# Peak lateral field between an isolation word line and a boosted program cell

## Problem

I take an inhibited NAND string with a tubular channel and word lines that wrap around it. One word line is at the program voltage. Its neighbour, the isolation word line, is held low, so that the channel of the program cell floats and is boosted locally by its own gate. I want the largest field along the channel in the gap between these two gates.

The string is a model system. Its dimensions, permittivities, voltage offsets and field ceiling are assumed round values, and the two word-line voltages are given conditions. Every numerical result below belongs to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Inner radius of the channel | $r_1$ | 30 nm | assumed |
| Outer radius of the channel | $r_2$ | 35 nm | assumed |
| Outer radius of the gate stack | $r_3$ | 55 nm | assumed |
| Relative permittivity of the channel | $\varepsilon_c$ | 12 | assumed |
| Effective relative permittivity of the stack | $\varepsilon_g$ | 5 | assumed |
| Gap between word lines | $s$ | 25 nm | assumed |
| Length of a word line | $L$ | 30 nm | assumed |
| Program voltage | $V_{\mathrm{pgm}}$ | 16 V | given |
| Isolation voltage | $V_{\mathrm{iso}}$ | 3 V | given |
| Offset of the program cell | $V_{\mathrm{off},p}$ | 2 V | assumed |
| Offset of the isolation cell | $V_{\mathrm{off},i}$ | 1 V | assumed |
| Ceiling on the lateral field | $E_c$ | 0.2 V/nm | assumed |

The coordinate $x$ runs along the string from the isolation gate toward the program gate, with its origin at the centre of the gap. All potentials refer to one common ground, and a prime on a function of $x$ denotes $d/dx$. My premises, which also set the range of validity of the results, are these:

1. The channel is fully depleted. It holds no mobile electrons or holes, and its fixed charge does not depend on the potential.
2. The channel potential $\psi$ is uniform across the wall of the tube, so it is a function of $x$ alone. It stays bounded as $|x|\to\infty$.
3. The field in the gate stack is radial, and the core of the tube carries no flux. The stack has the same capacitance per unit length under the gates and in the gaps.
4. The local gate-controlled potential $\phi(x)$ is the potential that the channel would take in the absence of axial flux. Under a word line at voltage $V_G$ it equals $V_G-V_{\mathrm{off}}$, where the offset collects the work-function difference, the ionized dopants and the stored charge.
5. Across a gap, $\phi$ changes linearly from the value of one gate to that of the next. Beyond the outermost gap considered, it keeps a constant value on either side.

The tasks are:

- **(a)** Derive the equation for $\psi$ and find the electrostatic length $l$.
- **(b)** For a single gap, derive the lateral field and its peak, with the limits for a narrow and a wide gap.
- **(c)** Evaluate the peak, and find how much of the potential step falls inside the gap.
- **(d)** Find the largest step that meets the ceiling at the given gap, and the smallest gap that meets it at the given step.
- **(e)** Find the peak for a program cell of finite length $L$ between two isolation word lines. Then find it for a step divided into two equal halves by an intermediate word line of length $L$.

## Solution

### (a) The channel equation

I apply Gauss's law to a slice of the tube of thickness $dx$. The cross-section of the wall is

$$A=\pi\,(r_2^2-r_1^2).$$

A line charge $\lambda$ inside the stack produces the radial field $\lambda/(2\pi\varepsilon_g\varepsilon_0 r)$. Integrating this field from $r_2$ to $r_3$ gives the voltage across the stack, and hence the capacitance per unit length

$$C_g=\frac{2\pi\varepsilon_g\varepsilon_0}{\ln(r_3/r_2)}.$$

The axial field is $E_x=-\psi'$, so the net displacement flux out of the two faces of the slice is $-\varepsilon_c\varepsilon_0A\,\psi''\,dx$. The outward radial flux minus the fixed charge of the slice is a linear function of $\psi$ with slope $C_g\,dx$. By the definition of $\phi$ it vanishes at $\psi=\phi$, so it equals $C_g(\psi-\phi)\,dx$. Gauss's law requires the two contributions to add to zero:

$$-\varepsilon_c\varepsilon_0A\,\psi''+C_g(\psi-\phi)=0.$$

Dividing by $C_g$, I obtain

$$l^2\psi''=\psi-\phi(x),\qquad l^2=\frac{\varepsilon_c\varepsilon_0A}{C_g}=\frac{\varepsilon_c}{2\varepsilon_g}\,(r_2^2-r_1^2)\ln\frac{r_3}{r_2}.\tag{1}$$

The data give $A$ = 1020 nm² and $C_g$ = 6.15 × 10⁻¹⁰ F/m. The units of $l^2$ are (F/m)·m²/(F/m) = m², and its value is

$$l^2=\frac{12}{2\times 5}\times 325\ \mathrm{nm^2}\times 0.452=176\ \mathrm{nm^2}.$$

The electrostatic length is therefore $l$ = 13.3 nm.

### (b) The field across one gap

The gate-controlled potentials on the two sides of the gap, and the step between them, are

$$\phi_i=V_{\mathrm{iso}}-V_{\mathrm{off},i},\qquad \phi_p=V_{\mathrm{pgm}}-V_{\mathrm{off},p},\qquad V=\phi_p-\phi_i.$$

I take $V>0$ and measure the channel potential from the middle of the step, writing $\chi=\psi-\phi_i-V/2$. On this scale the gate-controlled potential is $-V/2$ for $x<-s/2$, then $Vx/s$ inside the gap, and $+V/2$ for $x>s/2$.

Two bounded solutions of (1) differ by a combination of $e^{x/l}$ and $e^{-x/l}$, which is bounded on the whole axis only if it is zero. The bounded solution is thus unique. The source is odd in $x$, so $-\chi(-x)$ is a solution whenever $\chi(x)$ is, and uniqueness makes $\chi$ odd.

With the abbreviation

$$a=\frac{s}{2l},$$

the odd, bounded solution has the form

$$\chi=\frac{Vx}{s}+B\sinh\frac{x}{l}\quad\left(|x|\le \frac s2\right),\qquad \chi=\frac V2-D\,e^{-(x-s/2)/l}\quad\left(x\ge \frac s2\right).$$

Equation (1) keeps $\chi''$ finite, so $\chi$ and $\chi'$ are continuous at $x=s/2$. These two conditions read

$$B\sinh a=-D,\qquad \frac Vs+\frac Bl\cosh a=\frac Dl.$$

I eliminate $D$ and use $\cosh a+\sinh a=e^{a}$, which gives

$$B=-\frac{Vl}{s}\,e^{-a},\qquad D=\frac{Vl}{s}\,e^{-a}\sinh a=\frac{Vl}{2s}\left(1-e^{-s/l}\right).\tag{2}$$

The slope $g=\psi'=-E_x$ is then

$$g(x)=\begin{cases}\dfrac Vs\left[1-e^{-a}\cosh\dfrac xl\right], & |x|\le s/2,\\[2ex] \dfrac Vs\,\sinh a\;e^{-|x|/l}, & |x|\ge s/2.\end{cases}\tag{3}$$

This slope is positive everywhere. The field therefore points from the boosted cell toward the isolation gate, and the force on an electron points toward the boosted cell.

Both branches of (3) decrease as $|x|$ grows, so the magnitude of the field peaks at the centre of the gap:

$$\boxed{E_0=\frac Vs\left[1-\exp\left(-\frac{s}{2l}\right)\right]}\tag{4}$$

To read off the limits I rewrite (4) as

$$E_0=\frac{V}{2l}\,\frac{1-e^{-a}}{a}=\frac{V}{2l}\int_0^1e^{-at}\,dt.\tag{5}$$

The integrand decreases with $a$, so at fixed $V$ and $l$ the peak falls monotonically as the gap widens. Expanding the integrand for a narrow gap gives

$$E_0=\frac{V}{2l}\left[1-\frac{s}{4l}+O\!\left(\frac{s^2}{l^2}\right)\right].$$

The peak thus tends to the finite value $V/(2l)$ as $s\to0$: even an abrupt step in $\phi$ is spread over a decay length $l$ on each side. For $s\gg l$ the exponential in (4) vanishes and $E_0$ approaches $V/s$, the slope of the ramp itself. For any gap of nonzero width, (4) gives $E_0<V/s$ and (5) gives $E_0<V/(2l)$, so both limiting forms are upper bounds.

### (c) Numbers for the given gap

The gate-controlled potentials are $\phi_i$ = 2 V and $\phi_p$ = 14 V, so the step is $V$ = 12 V. The dimensionless half-gap is

$$a=\frac{25\ \mathrm{nm}}{2\times 13.3\ \mathrm{nm}}=0.941,\qquad 1-e^{-a}=0.610.$$

Equation (4) gives

$$E_0=\frac{12\ \mathrm{V}}{25\ \mathrm{nm}}\times 0.610=0.293\ \mathrm{V/nm}.$$

This is 2.93 × 10⁶ V/cm, and it exceeds the ceiling by a factor of 1.46.

The wide-gap form gives $V/s$ = 0.480 V/nm, and the narrow-gap form gives $V/(2l)$ = 0.452 V/nm. They overstate the peak by factors of 1.64 and 1.54, so I keep the full expression (4) in what follows.

At either gate edge, (3) gives

$$g(\pm s/2)=\frac{V}{2s}\left(1-e^{-s/l}\right)=0.203\ \mathrm{V/nm}.$$

From the form of $\chi$, the potential changes by $D$ under each of the two gates, and (2) gives $D$ = 2.70 V. The remainder falls inside the gap:

$$\psi(s/2)-\psi(-s/2)=V-2D=V\left[1-\frac ls\left(1-e^{-s/l}\right)\right]=6.60\ \mathrm{V}.$$

The gap therefore carries 55.0 % of the step, and the channel under the two gates shares the rest equally.

### (d) Meeting the ceiling

**Smaller step.** The peak is proportional to $V$. Setting $E_0=E_c$ at the given gap, I find

$$V_{\max}=\frac{E_c\,s}{1-e^{-a}}=\frac{0.2\ \mathrm{V/nm}\times 25\ \mathrm{nm}}{0.610}=8.20\ \mathrm{V}.$$

The step has to shrink by 3.80 V. With the program voltage and both offsets unchanged, and the channel still depleted, this means raising the isolation word line to 6.80 V.

The offsets enter through the step as well. Each volt added to the offset of the isolation cell lowers $\phi_i$ by one volt and raises the peak by 0.0244 V/nm.

**Wider gap.** At the given step I define

$$b=\frac{V}{2lE_c}=2.26.$$

By (5), the condition $E_0=E_c$ becomes $a=b\,(1-e^{-a})$ with $a>0$. The integral in (5) falls monotonically from 1 to 0, so there is one positive root when $b>1$. For $b\le1$ every gap meets the ceiling.

I substitute $w=a-b$, which turns the condition into

$$w\,e^{w}=-b\,e^{-b}.$$

One real solution is $w=-b$. It corresponds to $a=0$, a root that I introduced by multiplying through by $a$. For $b>1$ the other solution lies on the principal branch $W_0$ of the Lambert function, the inverse of $we^w$ for $w\ge-1$. Hence

$$s_{\min}=2l\left[b+W_0\!\left(-b\,e^{-b}\right)\right]=2\times 13.3\ \mathrm{nm}\times 1.93=51.3\ \mathrm{nm}.$$

The gap has to grow by a factor of 2.05 to lower the peak by a factor of 1.46. The logarithmic derivatives of (4) at fixed $V$ account for this slow response:

$$\frac{\partial\ln E_0}{\partial\ln s}=-(1-\eta),\qquad \frac{\partial\ln E_0}{\partial\ln l}=-\eta,\qquad \eta=\frac{a}{e^{a}-1}.$$

Since $0<\eta<1$, the peak falls more slowly than $1/s$. At the given gap $\eta$ = 0.602, which is above one half. A small fractional increase of $l$ therefore lowers the peak more than the same fractional increase of $s$.

How wide must the gap be before the peak falls as $1/s$? I plot (4) and its two limiting forms against $s$ on logarithmic axes, at fixed $V$ = 12 V and $l$ = 13.3 nm. The given gap of 25 nm lies close to the crossing of the two forms at $s=2l$, where both overstate the peak, and even at $s_{\min}$ = 51.3 nm, where $E_0$ meets the ceiling, the curve has yet to join the line $V/s$.

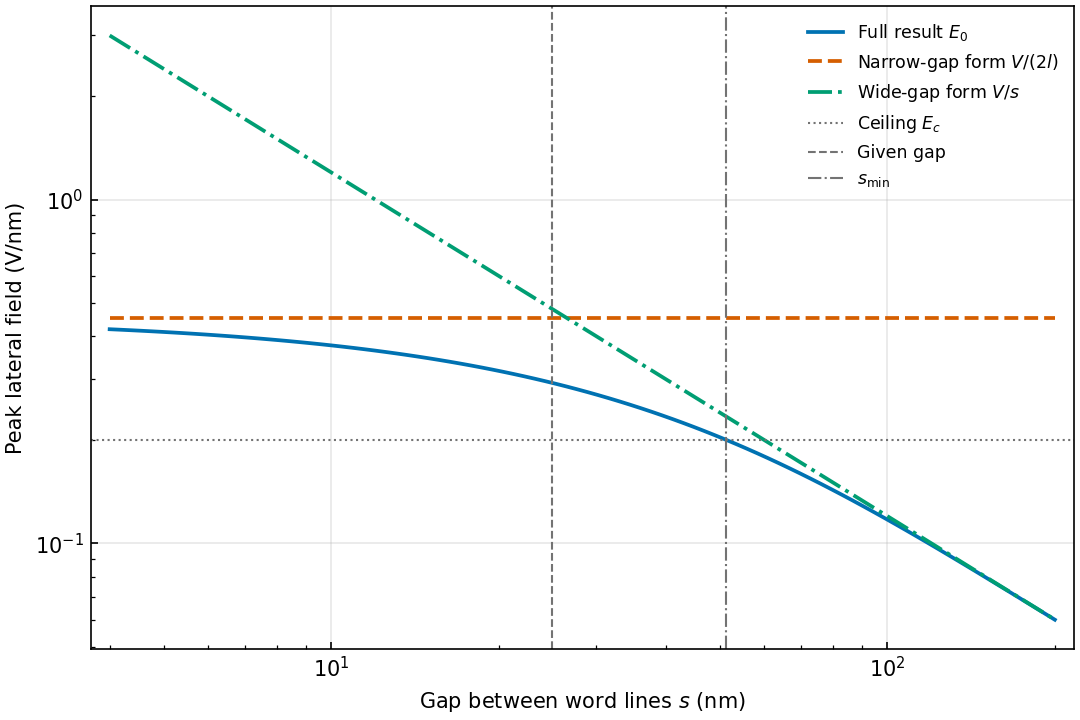

### (e) Two neighbouring gaps

Both arrangements consist of two ramps whose centres are one pitch $p=L+s$ apart. I give the first ramp, at $x=0$, the height $U>0$, and the second, at $x=p$, the height $\sigma U$. The finite program cell has $U=V$ and $\sigma=-1$. The divided step has $U=V/2$ and $\sigma=+1$.

Equation (1) is linear, so the slope of the channel potential is the sum

$$g_2(x)=\frac UV\left[g(x)+\sigma\,g(x-p)\right].$$

Inside the first gap, the first term takes the inner branch of (3) and the second term takes the outer branch. With $u=x/l$ I get

$$g_2=\frac Us\left\{1-\frac{e^{-a}}{2}\left[e^{-u}+(1-\sigma k)\,e^{u}\right]\right\},$$

where the coupling between the gaps is

$$k=2e^{a}\sinh a\;e^{-p/l}=\left(1-e^{-s/l}\right)e^{-L/l}.$$

The square bracket in $g_2$ is smallest where $e^{2u}=1/(1-\sigma k)$, and there it equals $2\sqrt{1-\sigma k}$. The position and height of the peak are thus

$$x_\sigma=-\frac l2\ln(1-\sigma k),\qquad E_\sigma=\frac Us\left[1-e^{-a}\sqrt{1-\sigma k}\,\right].\tag{6}$$

Because $0<k<1-e^{-2a}$, the quantity $1-\sigma k$ lies between $e^{-2a}$ and $e^{2a}$ for either sign of $\sigma$. This gives $|x_\sigma|<s/2$, so the peak lies inside the gap, as the choice of branches required. For $L\to\infty$ the coupling vanishes and (6) reduces to (4) with step $U$.

To show that (6) is the largest field on the whole axis, I check the other regions. Under a gate $\phi$ is constant, so $l^2g_2''=g_2$, and $|g_2|$ has no local maximum there. Throughout the first gap $g_2$ is positive, since $g(x)>g(x-p)$ for $x<p/2$. Finally, $|g_2|$ is symmetric about $x=p/2$, so the second gap has a peak of the same height.

For the given word-line length, $L/l$ = 2.26 and $k$ = 0.0885.

**Finite program cell.** With $U=V$ and $\sigma=-1$,

$$E_-=0.480\ \mathrm{V/nm}\times\left[1-0.390\times 1.043\right]=0.285\ \mathrm{V/nm}.$$

The peak moves by 0.563 nm from the centre of the gap toward the isolation gate. It lies 2.8 % below the single-gap value and remains above the ceiling. Since $\sqrt{1+k}>1$, equation (4) is an upper bound for a program cell of any length between two isolation word lines.

The exponential tail of each ramp lowers the potential at the middle of this cell by $De^{-L/(2l)}$. The boosted potential there is

$$\psi(p/2)=\phi_p-2D\,e^{-L/(2l)}=12.3\ \mathrm{V},$$

compared with $\phi_p$ = 14 V under a long gate.

**Divided step.** I bias the intermediate word line so that its gate-controlled potential is $(\phi_i+\phi_p)/2$ = 8 V. With $U=V/2$ and $\sigma=+1$,

$$E_+=0.240\ \mathrm{V/nm}\times\left[1-0.390\times 0.955\right]=0.151\ \mathrm{V/nm}.$$

Each of the two peaks moves by 0.615 nm toward the intermediate gate. The tail of the other ramp now adds to the field, so $E_+$ lies 2.9 % above $E_0/2$. At 0.151 V/nm the divided step meets the ceiling of 0.2 V/nm with the original gap and the full step of 12 V, and it lengthens the transition by one pitch, $p$ = 55 nm.